# When scavenger radicals meet each other: notes on the inhibition period

**The result under comment.** A chain reaction is retarded by a scavenger Z that removes $f$ radicals per molecule. With $x$ the ratio of inhibited to uninhibited chain rate,

$$\frac1x-x=\frac{f\,k_z[\mathrm Z]}{\sqrt{2k_tR_i}},\qquad t_{\rm ind}=\frac{f[\mathrm Z]_0}{R_i}\ \text{(strong inhibitor)},$$

$$-\frac1x+\ln\frac{1+x}{1-x}=k_z r_0t+\text{const}.$$

The assumption examined here is that $f$ is a fixed number.

**Note 1. The model and its conventions.** The case is neopentane pyrolysis with propylene as Z. The chain carrier is methyl, with concentration $r$; the scavenger radical is allyl, with concentration $a$; and $z=[\mathrm Z]$. Methyl enters at a constant rate $R_i$. The model contains these steps:

- propagation: CH₃ + C₅H₁₂ → CH₄ + C₅H₁₁, then C₅H₁₁ → i‑C₄H₈ + CH₃
- scavenging: CH₃ + C₃H₆ → CH₄ + C₃H₅, rate $k_z z r$
- termination: CH₃ + CH₃ → C₂H₆, rate $k_t r^2$
- cross-termination: CH₃ + C₃H₅ → C₄H₈, rate $k_a a r$
- self-termination of allyl: C₃H₅ + C₃H₅ → C₆H₁₀, rate $k_{aa}a^2$

Each rate counts reaction events, so termination removes methyl at $2k_tr^2$. Neopentyl is taken to decompose at once, which makes propagation neutral in the number of methyl radicals. The neopentane concentration is held fixed, isobutene is taken as inert, and allyl does not attack neopentane. Both radicals are in a steady state that follows the slow decline of $z$.

The chain rate means the rate of methyl attack on neopentane. It is proportional to $r$, so $x=r/r_0$. Without scavenger, $R_i=2k_tr_0^2$, which gives $r_0=\sqrt{R_i/2k_t}$.

**Note 2. Where the fixed $f$ enters.** The two steady-state balances are

$$R_i=2k_tr^2+k_zzr+k_aar,\qquad k_zzr=k_aar+2k_{aa}a^2 .$$

Set $k_{aa}=0$. The second balance becomes $k_aar=k_zzr$, and the first becomes $R_i=2k_tr^2+2k_zzr$. This is the step that fixes $f=2$: one methyl is lost in making the allyl, and a second in destroying it.

Define the scaled scavenger concentration

$$Y=\frac{k_zz}{\sqrt{2k_tR_i}}=\frac{k_zzr_0}{R_i}.$$

Division of the balance by $R_ix$ then gives $1/x-x=2Y$, whose positive root is

$$x_0=\sqrt{1+Y^2}-Y .$$

**Note 3. The step between the retardation curve and the recovery law.** Scavenger is consumed at $-dz/dt=k_zzr$, so $dY/dt=-k_zr_0xY$. Inserting $Y=(1/x-x)/2$ gives

$$\frac{1+x^2}{x^2(1-x^2)}\frac{dx}{dt}=k_zr_0 .$$

The fraction equals $1/x^2+2/(1-x^2)$, and its integral is the quoted recovery law.

**Note 4. The assumption undermines itself.** With $k_{aa}=0$, the balance $R_i=2k_tr^2+2k_aar$ fixes the allyl concentration:

$$\frac ar=\frac{k_t}{k_a}\,\frac{1-x^2}{x^2}.$$

The stronger the inhibition, the more allyl there is per methyl. Now restore self-termination as a small perturbation. The ratio of allyl lost to allyl and allyl lost to methyl is $2k_{aa}a/(k_ar)$, which is

$$\frac{s(1-x^2)}{2x^2},\qquad s=\frac{4k_tk_{aa}}{k_a^2}.$$

The parameter $s$ measures what was dropped. At any fixed $s>0$ this ratio grows without bound as $x\to0$, so the strong-inhibitor limit and $f=2$ are compatible in this model only if $s$ is small compared with $x^2$.

**Note 5. What value of $s$ to expect from alike radicals.** Suppose that termination does not distinguish the two radicals. The total event rate is then $\kappa(r+a)^2=\kappa r^2+2\kappa ra+\kappa a^2$. Comparison of terms gives $k_t=k_{aa}=\kappa$ and $k_a=2\kappa$, hence $s=1$. The factor of two in the cross term is a count of pairs. More generally, $s=1$ whenever $k_a=2\sqrt{k_tk_{aa}}$.

**Note 6. The number $f$ without the assumption.** Let $\alpha=k_aa/(2k_tr_0)$. The sum of the two balances in Note 2, and the allyl balance alone, become after division by $R_i$

$$1=x^2+2\alpha x+s\alpha^2,\qquad Yx=\alpha x+s\alpha^2 .$$

Define $f$ by what it has to do in the retardation curve, $1/x-x=fY$. Then

$$f=\frac{1-x^2}{Yx}=\frac{2x+s\alpha}{x+s\alpha}=1+\frac{x}{x+s\alpha}.$$

The first scaled balance is quadratic in $\alpha$, and its positive root satisfies $x+s\alpha=\sqrt{x^2+s(1-x^2)}$. Therefore

$$f=1+\frac{x}{\sqrt{x^2+s(1-x^2)}} .$$

For $s>0$ and $0<x<1$ this gives $1<f<2$. The limits are $f\to2$ for $x\to1$, and $f\to1$ for $x\to0$ at fixed $s$.

The fall of $f$ from 2 towards 1 shifts to smaller $x$ as $s$ decreases. The curves show $f$ from the last formula against $x$, with $s$ held at 1, 0.1 and 0.01, and the horizontal line marks the fixed value $f=2$.

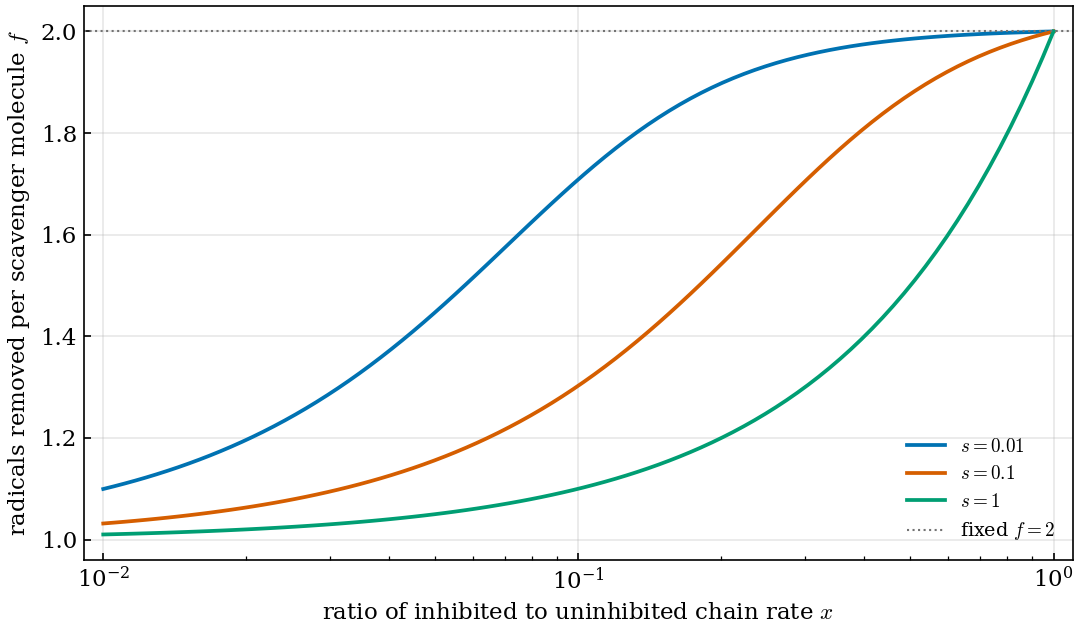

**Note 7. The first correction.** Expansion to first order in $s$ at fixed $x$ gives

$$f=2-\frac{s(1-x^2)}{2x^2}+O(s^2).$$

The reduction is the loss ratio of Note 4: an allyl that meets another allyl spares a methyl.

To find the shift of $x$ at fixed $Y$, write $x=x_0+s\,x_1$ in $1/x-x=fY$ and collect the terms linear in $s$:

$$-\left(1+\frac1{x_0^2}\right)x_1=-\frac{1-x_0^2}{2x_0^2}\,Y .$$

With $Y=(1-x_0^2)/(2x_0)$ this becomes

$$x_1=\frac{(1-x_0^2)^2}{4x_0(1+x_0^2)} .$$

The correction is positive, so the chain runs faster than the fixed-$f$ curve says.

**Note 8. The case $s=1$ closes.** Here the square root in Note 6 equals 1, and $f=1+x$. The retardation curve $1/x-x=(1+x)Y$ loses a common factor $1+x$ and becomes

$$\frac1x-1=Y,\qquad x=\frac1{1+Y}.$$

Compared with $x_0$ at the same $Y$, the difference starts as $Y^2/2$ for small $Y$. For large $Y$ the ratio $x/x_0$ tends to two. Weak retardation therefore hides the change of $f$ to first order in the scavenger, and strong retardation shows it as a factor of two.

**Note 9. How large this is for the pyrolysis model.** The following parameters are assumed: $k_t=$ 3 × 10⁻¹¹ cm³ s⁻¹, $k_z=$ 2 × 10⁻¹⁵ cm³ s⁻¹, $R_i=$ 3 × 10¹¹ cm⁻³ s⁻¹, and $s=1$. They give $r_0=$ 7.07 × 10¹⁰ cm⁻³. Three propylene concentrations are compared.

| $[\mathrm Z]$ / cm⁻³ | $Y$ | $x_0$ (fixed $f=2$) | first correction $x_1$ | $x$ for $s=1$ | $f=1+x$ |
|---|---|---|---|---|---|
| 1 × 10¹⁴ | 0.0471 | 0.9540 | 0.00111 | 0.9550 | 1.95 |
| 1 × 10¹⁵ | 0.471 | 0.634 | 0.101 | 0.680 | 1.68 |
| 1 × 10¹⁶ | 4.71 | 0.105 | 2.31 | 0.175 | 1.18 |

The first correction is 1.10, 2.21 and 32.9 times the full shift $x-x_0$ in the three rows. In the last row it exceeds 1, which no change of $x$ can do.

The reason lies in the expansion of Note 7. At fixed $x$ it is a binomial series in $s(1-x^2)/x^2$, which converges when this quantity is below 1. For $s=1$ that holds in the first row and fails in the other two. There the closed form of Note 8 has to replace the first correction. In the last row the closed form gives a chain rate 1.67 times that of the fixed-$f$ curve.

**Note 10. What happens to the inhibition period.** The definition of $f$ gives $R_i(1-x^2)=f\,k_zzr=-f\,dz/dt$. Integrated until the scavenger is gone, this reads

$$R_i\int_0^\infty(1-x^2)\,dt=\int_0^{z_0}f\,dz ,$$

where $z_0=[\mathrm Z]_0$. For fixed $f=2$ the right side is $2z_0$. For any $s>0$ it lies between $z_0$ and $2z_0$.

For $s=1$ a sharper statement follows. Division of the rate balance by $1+x$ leaves $-dz/dt=R_i(1-x)$, and hence

$$\int_0^\infty(1-x)\,dt=\frac{z_0}{R_i}.$$

The integral on the left is the delay of the chain product: at long times the amount formed follows the uninhibited line shifted by this time. The delay is $z_0/R_i$ for a weak inhibitor as well as a strong one. The strong-inhibitor formula therefore keeps its form, but with $f=1$.

For fixed $f=2$ the same delay follows from Note 3. With $x_0$ now taken at $t=0$,

$$\int_0^\infty(1-x)\,dt=\frac1{k_zr_0}\left[\frac1{x_0}+\ln x_0-2\ln(1+x_0)+2\ln2-1\right],$$

which approaches $2z_0/R_i$ as $x_0\to0$.

With the largest propylene concentration of Note 9 as the initial one, the delay is 3.33 × 10⁴ s for $s=1$ and 5.28 × 10⁴ s for fixed $f=2$. The limiting value $2z_0/R_i$ is 6.67 × 10⁴ s.

**Note 11. The recovery law that goes with $s=1$.** Insert $Y=1/x-1$ into $dY/dt=-k_zr_0xY$:

$$\frac{dx}{dt}=k_zr_0\,x^2(1-x),\qquad -\frac1x+\ln\frac{x}{1-x}=k_zr_0t+\text{const}.$$

The numerator in the logarithm has changed from $1+x$ to $x$. At the same $x$, the new recovery speed is $(1+x^2)/(1+x)$ times the old one. This factor tends to 1 at both ends and has its minimum $2\sqrt2-2=$ 0.828 at $x=\sqrt2-1$.

The curve for $s=1$ thus climbs more slowly at a given $x$, but it starts from a higher $x$. For the largest propylene concentration, the time to reach $x=1/2$ is 3.72 × 10⁴ s, against 5.95 × 10⁴ s for fixed $f=2$. In this example the higher start outweighs the slower climb.

**Note 12. Reading $f$ from a retardation curve.** Suppose that $k_z$, $k_t$ and $R_i$ are known and that $x$ is measured at several $z$. The combination $(1/x-x)/Y$ is then $f$ itself. A constant value $f=2$ corresponds to $s=0$. A value that falls along $1+x$ as scavenger is added corresponds to $s=1$. Under the premises of Note 1, the slope of this plot tests the assumption without a separate value of $k_{aa}$.